A radio-frequency transistor's gate is a resistive strip, and its thermal noise adds to that of the channel. Splitting the gate into shorter parallel fingers reduces this noise, but one part stays: the resistance between the metallic silicide on top and the polysilicon below. It depends on total gate area, which is fixed here. Suppose your process may deliver an interface resistivity 50% above its nominal value. How many fingers keep the gate noise within 10% of the channel noise?

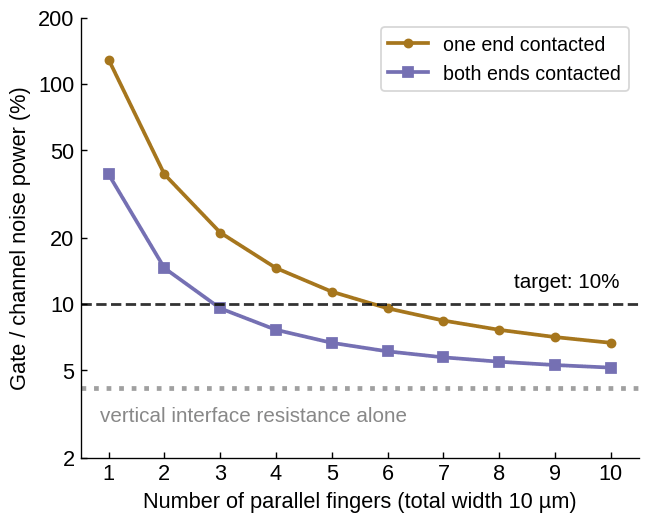

The dotted line is the interface's own contribution, about 4.2 ± 0.1%. It rises in proportion to the interface resistivity and lifts every marker by the same number of percentage points. The tolerable increase is therefore the gap between a marker and the dashed line, divided by the dotted level.

Start with the first blue marker below the dashed line, at about 9.5 ± 0.2%:

$$\frac{10-9.5}{4.2}\approx 0.12\pm0.05$$

This design meets the target, but a 50% rise would break it. The next blue marker to the right lies at about 7.6 ± 0.2%:

$$\frac{10-7.6}{4.2}\approx 0.57\pm0.06$$

Even the low end of that range covers the required 50%. Read the finger count below this marker: that is your design value with both ends contacted.

If the layout allows only one contact per finger, follow the same height to the right until you meet an olive marker. It has the same tolerance and, if you count them, the same number of contacts. For this noise, a finger contacted at both ends acts like two half-length fingers with one contact each.

The curves are low-frequency model estimates for a 0.18 µm gate length, with rough contact and interface values and a long-channel estimate of the channel noise. Short devices can have a noisier channel, which would lower all the percentages and widen the margin.